In an ultrasoft-pseudopotential calculation, a smooth orbital $\psi_n$ need not carry a whole electron. An augmentation term supplies the difference: $\langle\psi_n|\psi_n\rangle+q|\langle\beta|\psi_n\rangle|^2=1$, where $\beta$ is a projector localized near the atom and $q$ sets the strength of the correction. How much charge does this term hold when every state, occupied or empty, is counted with one electron?

Adding the condition over all states gives the answer as a product of two coordinates in panel (a):

$$A=\sum_n q\,|\langle\beta|\psi_n\rangle|^2=qW .$$

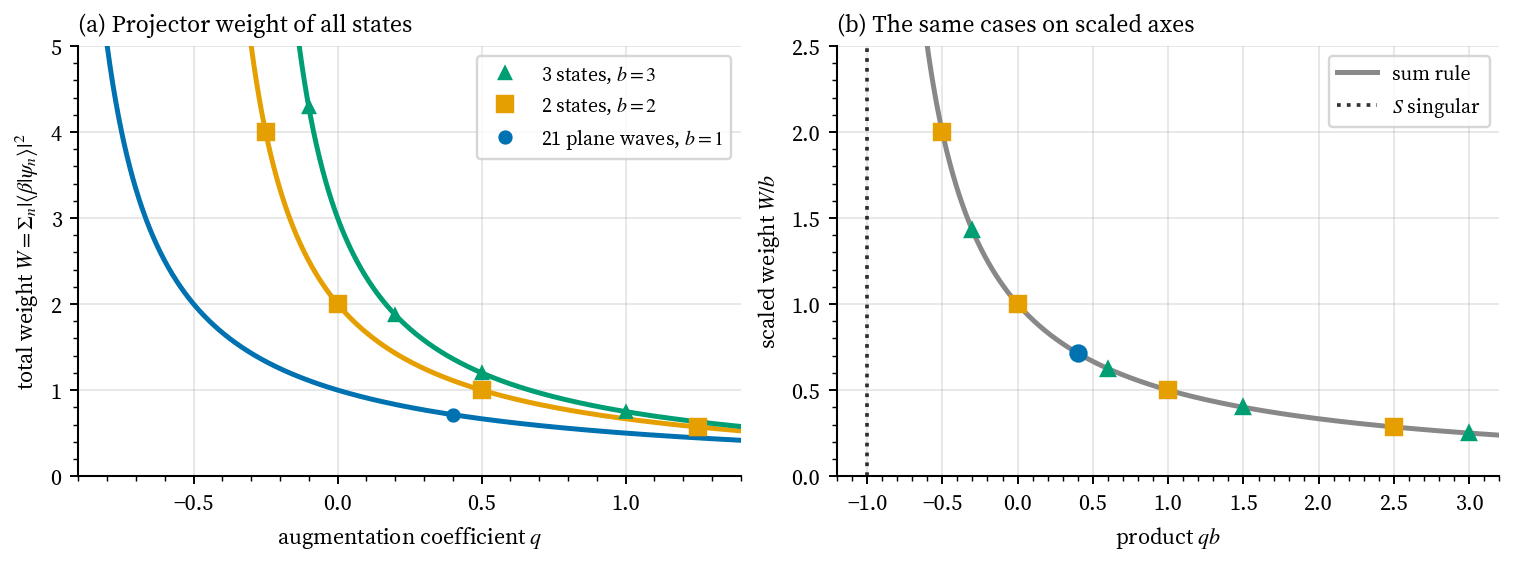

Take the blue circle, a one-dimensional model with 21 plane waves and one projector. It sits at $q=0.40\pm0.01$ and $W=0.72\pm0.02$, so

$$A=0.40\times0.72=0.29\pm0.01\ \text{electron}.$$

The 21 smooth orbitals together therefore carry $21-0.29=20.71\pm0.01$ electrons.

Panel (b) offers a second route. The overlap operator $S=1+q|\beta\rangle\langle\beta|$ stretches the direction of $\beta$ by $1+qb$, with $b=\langle\beta|\beta\rangle$. Choose the states S-orthonormal, $\langle\psi_m|S|\psi_n\rangle=\delta_{mn}$, also within a degenerate level. For the full set, $\sum_n|\psi_n\rangle\langle\psi_n|=S^{-1}$, so the summed projector weight shrinks by the same factor:

$$\frac{W}{b}=\frac{1}{1+qb},\qquad\text{hence}\qquad A=qW=1-\frac{W}{b}.$$

The augmentation charge is thus the vertical distance from a marker up to the height 1.0. Measure it for the blue circle and compare it with the product above. Then do the same for the rightmost green triangle: only three states, yet a much larger share of an electron.

The grey curve stays above zero, so for positive $q$ this distance never reaches 1. One projector can hold less than one electron of augmentation charge in total, however large $q$ becomes and however many states the basis contains. The Hamiltonian has dropped out too: it decides how the charge is divided among the states, but not the sum.

**A new case.** Suppose $b=4$ and $q=0.5$. Go to $qb=2$ in panel (b) and read the height $h$ of the grey curve. The total weight is $4h$ and the augmentation charge is $1-h$, which should come out near two thirds of an electron.

For negative $q$ the markers lie above 1.0, $A$ is negative, and the smooth orbitals carry more than one electron per state on average. Here the input needs more care, because an error in $qb$ is multiplied by the slope, whose size is $(W/b)^2$. At the highest orange square that factor is 4: an uncertainty of 0.02 in $qb$ becomes 0.08 electron in $A$. It grows without limit towards the dotted line, where $S$ can no longer be inverted and the rule ends.

The rule needs the full set of states in a finite basis. A sum over occupied states alone gives only part of $W$, and that part does depend on the Hamiltonian.